Tip radius of β-Sn dendrites in Sn-10Bi

A WRONG ATTEMPT

Beside "tip radius". The tip radius R is the radius of curvature at the apex of a dendrite trunk. The secondary arm spacing λ₂ is the distance between neighbouring side arms when freezing ends. The attempt below calculates the second length and reports it as the first, and its answer is wrong.

Beside "dilute alloy". The liquidus is a straight line of slope m < 0, and the partition coefficient k < 1 is constant. Concentrations C are in wt% Bi. Solid and liquid have equal densities, the liquid is at rest, and Bi diffuses in the liquid with coefficient D but does not diffuse in the solid. The temperature field is imposed: it rises with gradient G in the growth direction and travels with the tips at speed v. The interface is in local equilibrium,

T = T_M + mC_i − Γκ.   (1)

Here T_M is the melting point of tin, C_i the concentration on the liquid side and Γ the Gibbs-Thomson coefficient, taken as isotropic. The curvature κ is the sum of the principal curvatures, positive for convex solid. With the normal n pointing into the liquid and a normal speed v_n, conservation of solute requires

v_n(1 − k)C_i = −D ∂C/∂n.   (2)

Beside "Sn-10Bi". The given conditions are C₀ = 10 wt% and v = 20 µm/s. The assumed parameters are m = −1.5 K per wt%, k = 0.3, D = 2 × 10⁻⁹ m²/s, Γ = 10⁻⁷ K·m, G = 5 K/mm and a eutectic composition C_E = 60 wt%, at which freezing ends. All numerical results belong to this model alloy.

Beside "the arms coarsen". Model a thin side arm as a cylinder of radius r, with κ = 1/r, between thick neighbours whose curvature is set to zero. The liquid at the neighbours has concentration C_L. At the same temperature, (1) puts the liquid at the thin arm lower by Γ/(|m|r). For a linear profile over a path ℓ, the flux of Bi towards the thin arm is DΓ/(|m|rℓ), and the arm melts. To first order in the concentration difference, (2) gives

r dr/dt = −DΓ/[|m|(1 − k)C_L ℓ].   (3)

Assume that an arm at spacing λ starts with radius λ/4 and that ℓ = λ/2. Integrating (3) until the radius is zero gives

λ³/64 = {DΓ/[|m|(1 − k)]} ∫dt/C_L.

The model defines λ₂ as the largest spacing at which the thin arm vanishes before freezing ends. A fixed point cools at the rate Gv, so C_L rises linearly from C₀ to C_E in the time t_f = |m|(C_E − C₀)/(Gv) = 750 s. The integral over this time is |m| ln(C_E/C₀)/(Gv), and

λ₂³ = 64DΓ ln(C_E/C₀)/[(1 − k)Gv].   (4)

Beside the wrong answer. The attempt now argues that tip and arms are both shaped by diffusion and capillarity and must therefore share one length:

R = λ₂ = 68.9 µm.   (5, WRONG)

It goes on to report R²v = 9.51 × 10⁴ µm³/s, which is wrong as well.

THE SYMPTOM

Beside C_E in the answer. Equations (4) and (5) make the tip radius depend on the composition at which freezing ends. The liquid reaches that composition a distance vt_f = 15 mm behind the tip, whereas the diffusion length D/v is 100 µm. Neither (1) nor (2), written at the tip, contains C_E. The same answer makes R grow without bound as G tends to zero, and it gives R²v ∝ v^(1/3)G^(−2/3), so that an eightfold speed doubles the product.

Beside "is this tip stable?". The decisive check is to put a ripple of wavelength R on the proposed tip. Equation (9) below shows that the ripple is neutral when a solutal driving term ξS equals the restoring term G + Γ(2π/R)². For the radius (5), equations (6), (7) and (10) give a driving term of 140 K/mm. The restoring term is 5.83 K/mm, of which capillarity supplies 0.831 K/mm. The drive is 24.0 times the restoring term. A ripple of wavelength R grows, so the tip is not marginally stable.

THE FAULTY LINE

Beside (5). The fault is the identification R = λ₂. Equation (4) stands as a statement about arms within its model. Stopping its integral at an earlier time replaces C_E by the current value of C_L, which shows that the spacing increases with distance behind the tip. It records the time that the arms have spent coarsening. A steadily growing tip keeps one radius, which has to follow from the conditions at the tip. Marginal stability does equate R with a wavelength, but that wavelength is the shortest neutral one of a ripple at the tip.

THE MENDED DERIVATION

Beside "the tip composition". Take an isolated paraboloid of revolution with uniform liquid concentration C_t on its surface and C₀ far away. Define the solutal Péclet number as P = vR/(2D). Let z run along the growth direction from the focus, let ρ be the distance from the axis, and put η = [√(ρ² + z²) + z]/R. The surface is η = 1, with its apex at z = R/2. The steady diffusion equation D∇²C + v ∂C/∂z = 0 has Ivantsov's solution

C = C₀ + B E₁(Pη),

where E₁(x) is the integral of exp(−u)/u from x to infinity. At the apex ∂C/∂z = −(2B/R)exp(−P), so (2) fixes B = P exp(P)(1 − k)C_t. Setting η = 1 then gives

C_t = C₀/[1 − (1 − k)Ω], with Ω = P exp(P)E₁(P).   (6)

The supersaturation Ω tends to zero with P, as P ln(1/P). Equation (6) contains R and v through their product, so a second condition is needed to select the radius.

Beside "the gradient at the tip". By (2), the concentration gradient at the apex is G_c = −v(1 − k)C_t/D. Multiplying by m gives the gradient of the local liquidus temperature,

S = mG_c = |m|v(1 − k)C_t/D.   (7)

It is positive because m and G_c are both negative.

Beside "perturb the interface". Replace the neighbourhood of the apex by a plane with the same C_t and G_c, and now measure z from this plane. Its steady profile is C_t + (DG_c/v)[1 − exp(−vz/D)]. Displace the plane by ε exp(ωt) cos(qx), where x runs along it, and add A exp(ωt − pz) cos(qx) to the concentration. The time-dependent diffusion equation requires

ω = D(p² − q²) − vp.

To first order in ε, the concentration on the displaced interface changes with amplitude δ = A + G_c ε. Conditions (1) and (2) become

mδ = (G + Γq²)ε,

(1 − k)(vδ + C_t ωε) = vG_c ε + DpA.

Eliminating A and δ, and using (7), gives

ω = v[(p − v/D) − (p − (1 − k)v/D)(G + Γq²)/S].   (8)

Beside "neutral". For ω = 0 the decaying solution has p = v/(2D) + √[v²/(4D²) + q²], and (8) reduces to

ξS = G + Γq², with ξ = (p − v/D)/[p − (1 − k)v/D].   (9)

If ξS exceeds G + Γq², the right side of (8) is positive at ω = 0. At large ω it grows no faster than √ω and falls behind the left side. A root with ω > 0 therefore exists, which is the growth claimed in the stability check above.

Beside "marginal stability". The selection rule is a postulate: the tip radius equals the shortest neutral wavelength, so that q = 2π/R in (9). With v/D = 2P/R, the factor ξ becomes

ξ = 1 − 2k/[√(1 + (2π/P)²) − 1 + 2k].   (10)

The smallest root of (6), (7), (9) and (10) now determines R without reference to the side arms.

Beside "small Péclet number". Three premises reduce these equations to a closed form. The first is (1 − k)Ω ≪ 1, which lets C₀ replace C_t, so that S becomes S₀ = |m|v(1 − k)C₀/D. The second is P ≪ 2π, which lets 1 replace ξ. The third is G ≪ S₀, a separate condition that a small Péclet number does not supply, since S₀ falls in proportion to v. Under these premises (9) reads Γ(2π/R)² = S₀, or

R²v = DΓ/[σ*|m|C₀(1 − k)], with σ* = 1/(4π²).   (11)

Both G and C_E have dropped out, and R varies as v^(−1/2).

Beside σ*. Its value, 0.0253, follows from the postulate that R is one neutral wavelength. With the capillary length d₀ = Γ/[|m|C₀(1 − k)], the convention used here is σ* = Dd₀/(R²v). A convention with 2Dd₀ in the numerator needs a constant twice as large to describe the same tip.

THE SIZE OF THE ERROR

Beside the mended number. For the model alloy at 20 µm/s, (11) gives R²v = 752 µm³/s and

R = 6.13 µm.

At this radius P = 0.0307 and S₀ = 105 K/mm. The three quantities dropped on the way to (11) are (1 − k)Ω = 0.0650, 1 − ξ = 0.0029 and G/S₀ = 0.0476, each below one tenth. Enrichment of the tip lowers the radius, while the other two raise it. With all three retained, the smallest root of (6), (7), (9) and (10) is 6.08 µm, which differs from (11) by 0.90 %.

Beside the wrong number. The slip overstates the tip radius by a factor of 11.2 and the product R²v by a factor of 126. The error passes through (6) into the tip composition. Through (1), with κ = 2/R, it also enters the undercooling of the tip below the liquidus of the alloy, ΔT = |m|(C_t − C₀) + 2Γ/R.

Radius: 6.13 µm mended, 68.9 µm wrong.
Péclet number: 0.0307 mended, 0.345 wrong.
Tip concentration: 10.7 wt% mended, 13.8 wt% wrong.
Tip undercooling: 1.08 K mended, 5.67 K wrong.

Used backwards, the slip spoils an estimate of the growth speed. Inserting the spacing λ₂ for R in (11) returns 0.158 µm/s for a dendrite that grows at 20 µm/s.

Beside "could the arm geometry be to blame?". For a starting radius aλ and a path bλ, the factor 64 in (4) becomes 2/(a²b). Arms that do not overlap have a ≤ 1/2, and a path no longer than the spacing has b ≤ 1. The factor is then at least 8, so λ₂ is at least half the value used above. The wrong radius remains too large by a factor of at least 5.62.

Beside "could a fixed factor repair it?". Eliminating DΓ between (4) and (11) gives

(λ₂/R)³ = (16/π²)L/R, with L = |m|C₀ ln(C_E/C₀)/G.

The length L, here 5.38 mm, is set by the alloy composition, the phase diagram and the temperature gradient. For a given alloy the ratio λ₂/R therefore varies as v^(1/6)G^(−1/3), and no constant converts one length into the other. Lowering G to one eighth at the same speed doubles the arm spacing to 138 µm and leaves the tip radius (11) at 6.13 µm.

The growth speed v is varied in the plot, with G = 5 K/mm and C₀ = 10 wt% held fixed. The arm spacing (4) falls as v^(−1/3) and the tip radius (11) as v^(−1/2), so the two lines are not parallel on logarithmic axes. The smallest root of (6), (7), (9) and (10) lies above (11) at low speed, where G/S₀ is no longer small, and slightly below it at high speed, where the tip is enriched, but it stays far below λ₂ throughout.

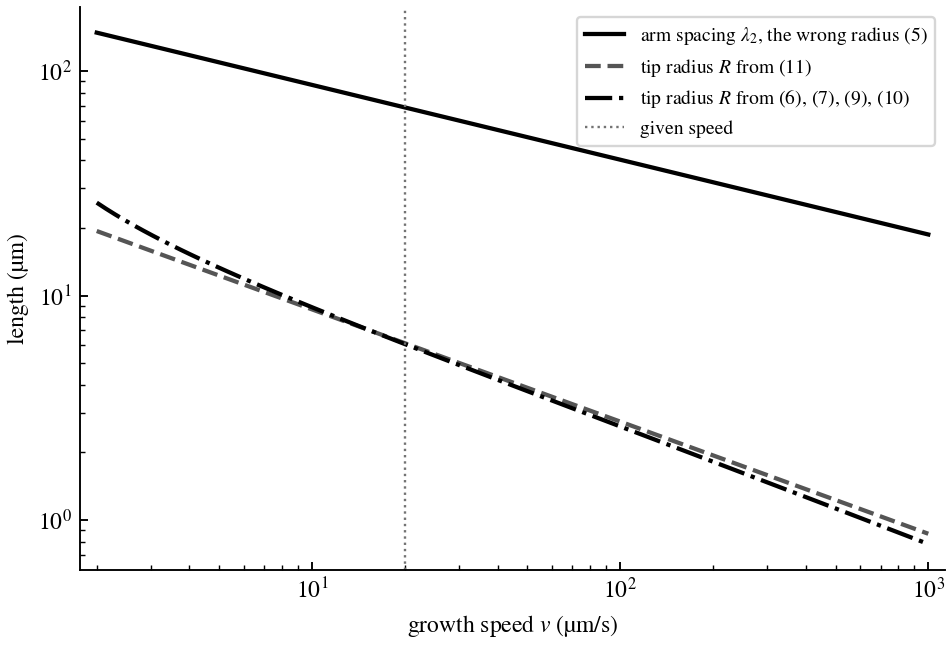

